Dear colleague,

The Coulomb interaction of the electrons in a spherical atom reduces to radial functions, Hartree's $Y^k$, which follow from differential equations without any basis set. I derive these equations below and then take four things to their limits: the radius, the multipole order, the nuclear charge and the ends of the integration range. For each crossover you will find a number for the $1s$ shell of Li⁺.

## Conventions and dimensions

I treat nonrelativistic electrons around a fixed point nucleus of charge number $z$, keeping the capital $Z$ for an auxiliary function. An orbital is $P_a(r)/r$ times a spherical harmonic of degree $l_a$, with $P_a$ real and $\int_0^\infty P_a^2\,dr=1$. For a pair of orbitals write $\rho=P_aP_b$, and for integer $k\ge0$ define

$$Y^k(ab;r)=r\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,\rho(s)\,ds, \tag{1}$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. The kernel is the coefficient of the Legendre polynomial of degree $k$ in the expansion of $1/|\mathbf r-\mathbf s|$. Angular integration retains the orders with $|l_a-l_b|\le k\le l_a+l_b$ and $k+l_a+l_b$ even, so a pair of $s$ orbitals has $k=0$ alone.

I take $\rho$ to be smooth for $r>0$ and to behave at the two ends as

$$\rho=c\,r^m\left[1+\gamma r+O(r^2)\right],\qquad \rho=C\,r^\beta e^{-\lambda r}\left[1+O(1/r)\right], \tag{2}$$

with $m=l_a+l_b+2$ and $\lambda>0$.

Since $\rho$ is an inverse length, $Y^k$ is a pure number. The potential energy that belongs to it is $E_{\rm h}a_0Y^k/r$, with $a_0$ the Bohr radius and $E_{\rm h}$ the Hartree energy. These two are my units wherever no other is named.

Compress both orbitals by a factor $\sigma$, so that $\rho(r)$ becomes $\sigma\rho(\sigma r)$. A change of variable in (1) turns $Y^k(r)$ into $Y^k(\sigma r)$. The shape of the orbitals therefore fixes the curve, while their size fixes its radial scale: every crossover radius goes as $1/\sigma$ and every Coulomb energy as $\sigma$.

## The differential equations

Split the integral at $s=r$, so that $Y^k=Z^k+W^k$ with

$$Z^k=r^{-k}\int_0^r s^k\rho\,ds,\qquad W^k=r^{k+1}\int_r^\infty s^{-k-1}\rho\,ds. \tag{3}$$

For $a=b$, $Z^0(r)$ is the probability of finding the electron inside the radius $r$. I drop the superscript where the order is clear. Differentiation gives $Z'=\rho-kZ/r$ and $W'=-\rho+(k+1)W/r$. The source cancels in the sum, and with $W=Y-Z$ we have the first-order pair

$$Z'=\rho-\frac{k}{r}Z,\qquad Y'=\frac{(k+1)Y-(2k+1)Z}{r}, \tag{4}$$

with $Z(0)=0$ and $Y-Z\to0$ at infinity.

Differentiating $rY'$ gives $rY''=kY'-(2k+1)Z'$. When both derivatives on the right are taken from (4), the terms in $Z$ cancel and leave

$$Y''-\frac{k(k+1)}{r^2}\,Y=-\frac{2k+1}{r}\,\rho. \tag{5}$$

The homogeneous solutions are $r^{k+1}$ and $r^{-k}$. The next two sections show that (1) vanishes at the origin and stays bounded at infinity. These two conditions exclude both homogeneous solutions, so together with (5) they determine $Y^k$.

## Small radius

For $k<m$ the moment $A_k=\int_0^\infty s^{-k-1}\rho\,ds$ converges, and (3) can be rearranged as

$$Y^k=A_kr^{k+1}+\int_0^r\left[\frac{s^k}{r^k}-\frac{r^{k+1}}{s^{k+1}}\right]\rho\,ds.$$

A term $s^n$ of the source contributes $-(2k+1)r^{n+1}/[(n-k)(n+k+1)]$ to the integral. With (2) this gives

$$Y^k=A_kr^{k+1}-(2k+1)\,c\,r^{m+1}\left[\frac{1}{(m-k)(m+k+1)}+\frac{\gamma r}{(m+1-k)(m+k+2)}+O(r^2)\right]. \tag{6}$$

The leading coefficient is an integral over the whole orbital pair, whereas the corrections are set by the source at the nucleus. Every order retained by the angular integration has $m-k\ge2$, so the first correction lies at least two powers of $r$ above the leading term. For two $s$ orbitals,

$$\frac{Y^0}{r}=A_0-\frac{c}{6}r^2-\frac{c\gamma}{12}r^3+O(r^4).$$

The potential is thus finite at the nucleus and has no term linear in $r$.

For $k\ge m$ the moment $A_k$ diverges, and the lower limit dominates $W$. At $k=m$ the leading term is $c\,r^{k+1}\ln(1/r)$. For $k>m$ it is $(2k+1)\,c\,r^{m+1}/[(k-m)(k+m+1)]$, so that the source, rather than the order, sets the power of $r$.

## Large radius and the crossover

With the multipole moment $Q_k=\int_0^\infty s^k\rho\,ds=\langle a|r^k|b\rangle$, the opposite rearrangement of (3) is

$$Y^k=\frac{Q_k}{r^k}-\int_r^\infty\left[\frac{s^k}{r^k}-\frac{r^{k+1}}{s^{k+1}}\right]\rho\,ds.$$

Put $s=r+v$. The bracket is $(2k+1)v/r+O(v^2/r^2)$, and to leading order $\rho(r+v)=\rho(r)e^{-\lambda v}$. Since $\int_0^\infty v\,e^{-\lambda v}dv=1/\lambda^2$,

$$Y^k=\frac{Q_k}{r^k}-\frac{(2k+1)\,\rho(r)}{\lambda^2r}\left[1+O(1/r)\right]. \tag{7}$$

The tail contains a single power of $r$, and the approach to it is exponential. For two orbitals of the same $l$ with orthogonal radial functions we have $Q_0=0$, and the exponential term is then the whole tail of $Y^0$.

If $A_k$ and $Q_k$ have the same sign, the leading terms of (6) and (7) meet at

$$r_\times=\left(Q_k/A_k\right)^{1/(2k+1)}. \tag{8}$$

For $a=b$ and $k=0$ we have $Q_0=1$ and $A_0=\langle1/r\rangle$, so $r_\times=1/\langle1/r\rangle$. In this case (4) and (5) give $Y'=W/r\ge0$ and $Y''=-\rho/r\le0$. The function rises from zero to one, is concave, and lies below both of its asymptotes, $A_0r$ and $1$.

## Numbers for Li⁺

In the $1s^2$ ground configuration both electrons share one radial function $P$. Exchange cancels the interaction of each electron with itself, so each moves in the potential $Y^0(1s,1s;r)/r$ of the other. The Hartree–Fock equation and the total energy are

$$-\tfrac12P''-\frac{z-Y^0}{r}P=\varepsilon P,\qquad E=2\left\langle-\frac12\frac{d^2}{dr^2}-\frac zr\right\rangle+F^0, \tag{9}$$

where $F^0=\int_0^\infty P^2\,Y^0\,dr/r$.

To obtain numbers I assume a model orbital, the single exponential $P=2\zeta^{3/2}re^{-\zeta r}$; the values in this section belong to that model. With $x=\zeta r$, the integrals (3) give

$$Z^0=1-(1+2x+2x^2)e^{-2x},\qquad Y^0=1-(1+x)e^{-2x}. \tag{10}$$

It follows that $F^0=5\zeta/8$ and $E=\zeta^2-2z\zeta+5\zeta/8$. The energy is least at $\zeta=z-5/16$, where $E=-\zeta^2$. For $z=3$ the exponent is 2.6875. The repulsion energy $F^0$ is then 45.7 eV, and the central value $A_0=\zeta$ of the potential of one electron is 73.1 eV.

The model has $m=2$, $c=4\zeta^3$, $\gamma=-2\zeta$ and $\lambda=2\zeta$. Equations (6) and (7) become

$$Y^0=x-\tfrac23x^3+\tfrac23x^4+O(x^5),\qquad Y^0=1-xe^{-2x}\left[1+O(1/x)\right],$$

as direct expansion of (10) confirms. The table sets the first two terms of each form beside the full function.

| $x$ | $r$ (pm) | $Z^0$ | $Y^0$ | $x-\tfrac23x^3$ | $1-xe^{-2x}$ |
|---|---|---|---|---|---|
| 0.1 | 1.97 | 0.001148 | 0.09940 | 0.09933 | – |
| 0.3 | 5.91 | 0.02312 | 0.2865 | 0.2820 | – |
| 1 | 19.7 | 0.3233 | 0.7293 | 0.3333 | 0.8647 |
| 2 | 39.4 | 0.7619 | 0.9451 | – | 0.9634 |
| 4 | 78.8 | 0.9862 | 0.9983 | – | 0.9987 |

The crossover (8) lies at $x=1$, or 19.7 pm, which is also the maximum of $P^2$. There $Y^0=1-2e^{-2}$ exceeds the enclosed probability $Z^0=1-5e^{-2}$. The difference $W^0$ is the part of the potential produced by the charge farther out.

To give the crossover a width, allow each leading term a fractional deviation $\delta$ of 0.01. The inner form holds up to the root of $1-Y^0/x=\delta$, which is $x=$ 0.131, or 2.57 pm; the cubic term by itself puts this root at $\sqrt{3\delta/2}=$ 0.122. The outer form holds beyond the root of $1-Y^0=\delta$, which is $x=$ 3.00, or 59.0 pm. Between these radii, a span of a factor 22.9, you need more than the leading terms. That factor is independent of $z$ in the model, because (10) contains $z$ through $x$ alone.

Compared with its leading terms, $x$ inside the crossover and $1$ outside it, the model $Y^0$ in the figure lies lower throughout and falls furthest short at $x=1$, where it reaches only 0.729. The lines at $x=$ 0.131 and $x=$ 3.00 mark where the fractional deviation is $\delta=$ 0.01. The enclosed probability $Z^0$ rises later than $Y^0$, and the gap between these two curves is $W^0$, the contribution of the charge farther out.

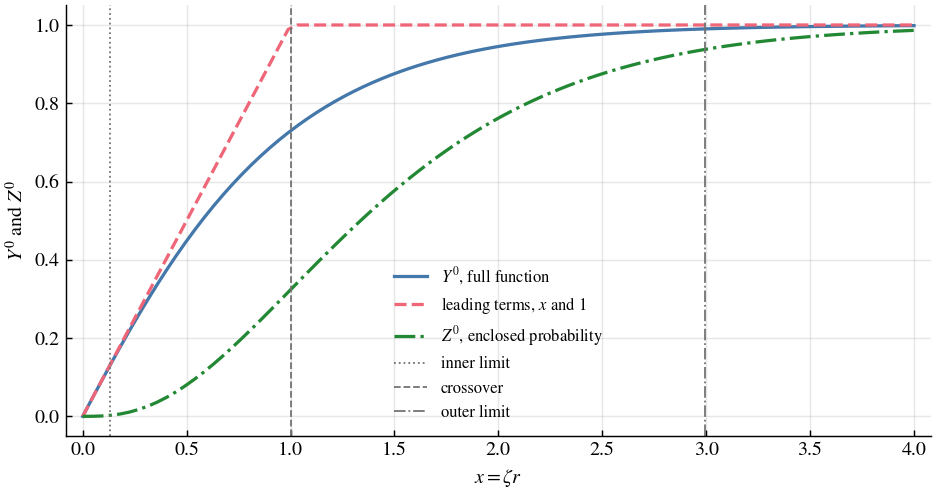

If you probe the undisturbed ion with a test charge, its electrostatic potential is

$$\frac{z-2Y^0}{r}=\frac{z-2}{r}+\frac{2(1-Y^0)}{r}.$$

For Li⁺ the short-range second term equals the Coulomb term of the net charge where $Y^0=1/2$. This happens at $x=$ 0.573, or 11.3 pm, and the short-range term is the larger of the two inside that radius.

## Low and high multipole order

The role of $k$ is clearest on a logarithmic scale. Put $t=\ln r$, $\nu=k+\tfrac12$, $Y^k=r^{1/2}u$ and $g=r^{1/2}\rho$. Equations (5) and (1) become

$$u_{tt}-\nu^2u=-2\nu g,\qquad u(t)=\int_{-\infty}^{\infty}e^{-\nu|t-t'|}\,g(t')\,dt'.$$

Thus $u$ is the source smoothed over a range $1/\nu$ in $\ln r$. The range is widest at $k=0$, where it equals 2, and it shrinks as $1/k$ at high order.

For large $\nu$, expand $g(t')$ about $t$, assuming that its fourth derivative is bounded. The odd terms integrate to zero, and the even terms give $u=(2/\nu)(g+g_{tt}/\nu^2)$, with a remainder of at most $2\max|g_{tttt}|/\nu^5$. At a fixed radius where $\rho\ne0$, therefore,

$$Y^k=\frac{2r\rho}{\nu}\left[1+\frac{h}{\nu^2}+O(\nu^{-4})\right],\qquad h=\frac{g_{tt}}{g}. \tag{11}$$

At high order $Y^k$ follows the local value of the source. I place the crossover to this local regime at $\nu^2=|h|$, where the correction equals the leading term.

To see where that lies, keep the model $1s$ source and treat $k$ as a free parameter of (1). Then $g\propto x^{5/2}e^{-2x}$ and $h=(\tfrac52-2x)^2-2x$, which gives three cases.

- Near the nucleus $h\to25/4$. The crossover is at $k=2=m$, the order at which $A_k$ ceases to exist.
- Far out $h\simeq4x^2$. The local form needs $k\gg\lambda r$, so the crossover order grows in proportion to the radius.
- At $x=1$ we have $h=-7/4$, and the crossover is at $\nu=\sqrt7/2$, between $k=0$ and $k=1$.

At $x=1$ and $k=$ 10, the integral (1) is 0.1015. The leading term of (11) gives 0.1031, and the first correction brings this to 0.1015. For $k=0$ at the same radius $|h|/\nu^2=7$, so the function $Y^0$ of Li⁺ lies on the nonlocal side.

## Large nuclear charge

Here I set the model aside and return to the self-consistent equation (9). With $y=zr$ and $P=z^{1/2}p(y)$ it reads

$$-\tfrac12p''-\frac py+\frac1z\,\frac{Y^0}{y}\,p=\frac{\varepsilon}{z^2}\,p,$$

where primes now denote derivatives in $y$. The single parameter left is $1/z$, and I assume that $p$ and $\varepsilon/z^2$ can be expanded in it. At zeroth order $p_0=2ye^{-y}$, and the curves for all two-electron ions collapse onto $Y_{\rm H}(y)=1-(1+y)e^{-2y}$.

Write $p=p_0(1+f/z+\dots)$ and $\varepsilon=-z^2/2+\varepsilon_1z+\dots$. Normalization requires $\langle f\rangle_0=0$, the average being taken with $p_0^2$. The first-order equation is

$$\tfrac12\left(p_0^2f'\right)'=p_0^2\left(\frac{Y_{\rm H}}{y}-\varepsilon_1\right).$$

Integration over all $y$ gives $\varepsilon_1=5/8$, and integration from the origin to $y$ gives

$$f'=\frac58-\frac{3}{8y}-\frac{3}{16y^2}+\left(\frac12+\frac{3}{4y}+\frac{3}{16y^2}\right)e^{-2y}. \tag{12}$$

The singular terms cancel at the origin, where $f'\simeq y/4$.

Both inner coefficients of $Y^0$ follow from (12) by partial integration. The mean of $1/y$ shifts by $(2/z)\langle f\,(1/y-1)\rangle_0$. Since $\int_y^\infty p_0^2\,(1/s-1)\,ds=-2y^2e^{-2y}$, this shift is

$$-\frac4z\int_0^\infty y^2e^{-2y}f'\,dy=-\frac{5}{16z}.$$

In the same way the condition $\langle f\rangle_0=0$ gives

$$f(0)=-\int_0^\infty(1+2y+2y^2)e^{-2y}f'\,dy=\frac38\ln2-\frac{19}{32}.$$

With $A_0=z\langle1/y\rangle$ and $c=4z^3[1+2f(0)/z+\dots]$ we arrive at

$$A_0=z-\frac5{16}+O(1/z),\qquad c=4z^3\left[1-\frac1z\left(\frac{19}{16}-\frac34\ln2\right)+O(z^{-2})\right]. \tag{13}$$

The model thus reproduces the initial slope of the self-consistent $Y^0$, and with it $r_\times$, through the first correction in $1/z$. It differs in the cubic term: its $c=4\zeta^3$ has $15/16$ as the coefficient of $-1/z$, where (13) has 0.668. For Li⁺ the terms shown in (13) give $c=$ 84.0 $a_0^{-3}$, against 77.6 $a_0^{-3}$ in the model.

The two ends of the orbital bring in two further scales. At the origin $Y^0/r$ is finite, so (9) requires $P\propto r(1-zr+\dots)$, that is $\gamma=-2z$. Far out $Y^0\to1$, and (9) gives

$$P\propto r^{(z-1)/\kappa}e^{-\kappa r},\qquad \kappa=\sqrt{-2\varepsilon}=z-\tfrac58+O(1/z).$$

The self-consistent $Y^0$ therefore contains three inverse lengths: $z$ in the cusp of its source, $z-5/16$ in its slope and $z-5/8$ in its tail. To this order they are 3, 2.69 and 2.38 inverse bohr for Li⁺, whereas the model uses the middle one for all three.

By (7), $1-Y^0$ decays with $\lambda=2\kappa$ in the self-consistent solution and with $2\zeta$ in the model. The two exponential factors have the ratio $e^{2(\zeta-\kappa)r}$, which tends to $e^{5r/8}$ at large $z$. They part at $r\approx8/5$, or 84.7 pm, a radius that does not shrink with $z$. The same radius limits the expansion itself, because $f/z\simeq5r/8$ at large $y$.

## Small nuclear charge

For the opposite regime I use the model again, with $z$ as a continuous parameter. Its orbital energy is the expectation value of the operator in (9),

$$\varepsilon_{\rm m}=\tfrac12\zeta^2-z\zeta+\tfrac58\zeta=-\tfrac12\left(z-\tfrac5{16}\right)\left(z-\tfrac{15}{16}\right).$$

With $\eta=z-15/16>0$, the decay constant that belongs to this energy is $\kappa_{\rm m}=\sqrt{\eta(\eta+5/8)}$. Its two limits are

$$\kappa_{\rm m}=\sqrt{\frac{5\eta}{8}}\left(1+\frac{4\eta}{5}+\dots\right),\qquad \kappa_{\rm m}=z-\frac58-\frac{25}{512z}+\dots,$$

for small and for large $\eta$ respectively, and the crossover is at $\eta=5/8$, or $z=25/16$. As $\eta\to0$ the length $1/\kappa_{\rm m}$ diverges while $r_\times$ tends to $8/5$.

The model energy $-\zeta^2$ lies below the energy $-z^2/2$ of the one-electron ion when $z$ exceeds $(5/16)/(1-2^{-1/2})=$ 1.07. The model therefore loses its binding before $\eta$ reaches zero. Li⁺ is on the large-charge side of both values, with $\kappa_{\rm m}/\zeta=$ 0.876 and a model binding energy of 74.1 eV for the second electron.

## The ends of the integration range

Suppose that you solve (4) on a finite range $r_0\le r\le R$. You integrate $Z$ outward from the starting value zero at $r_0$, and then $Y$ inward from the starting value $Y=Z$ at $R$. This amounts to omitting the source outside the range, so by (3) the error is

$$\Delta Y^k(r)=-Z^k(r_0)\left(\frac{r_0}{r}\right)^k-W^k(R)\left(\frac rR\right)^{k+1}. \tag{14}$$

Neither term grows in the direction in which its equation is integrated. With the directions reversed, starting errors would be amplified by $(R/r_0)^k$ in $Z$ and by $(R/r_0)^{k+1}$ in $Y$.

For the model $Y^0$, put $x_0=\zeta r_0$ and $X=\zeta R$. The first term of (14) is a constant, so its relative size is greatest at $r_0$, where it is

$$\frac{Z^0(r_0)}{Y^0(r_0)}=\tfrac43x_0^2\left(1-\tfrac32x_0+\dots\right).$$

Since $W^0=x(1+2x)e^{-2x}$, the second term lowers the potential $Y^0/r$ uniformly, by the fraction $(1+2X)e^{-2X}$ of its central value.

Set each of these two errors equal to a tolerance $\tau$. For small $\tau$ the inner end moves as a power, $x_0\simeq\sqrt{3\tau/4}$, and the outer end as a logarithm, $2X\simeq\ln(1/\tau)+\ln\ln(1/\tau)$. For $\tau=$ 1 × 10⁻⁶ the inner end is $x_0=$ 8.66 × 10⁻⁴, or 0.0171 pm in Li⁺. The outer condition has the root $X=$ 8.34, or 164 pm, while the logarithmic estimate gives $X=$ 8.22. The range covers 9.17 units of $\ln r$, the same for every $z$ in the model.

This outer end lies beyond the radius of 84.7 pm at which the model and self-consistent tails part. For a self-consistent orbital you should therefore fix $R$ from its own tail: by (2) and (3), the uniform error in the potential is $W^0(R)/R\simeq P^2(R)/(2\kappa R)$.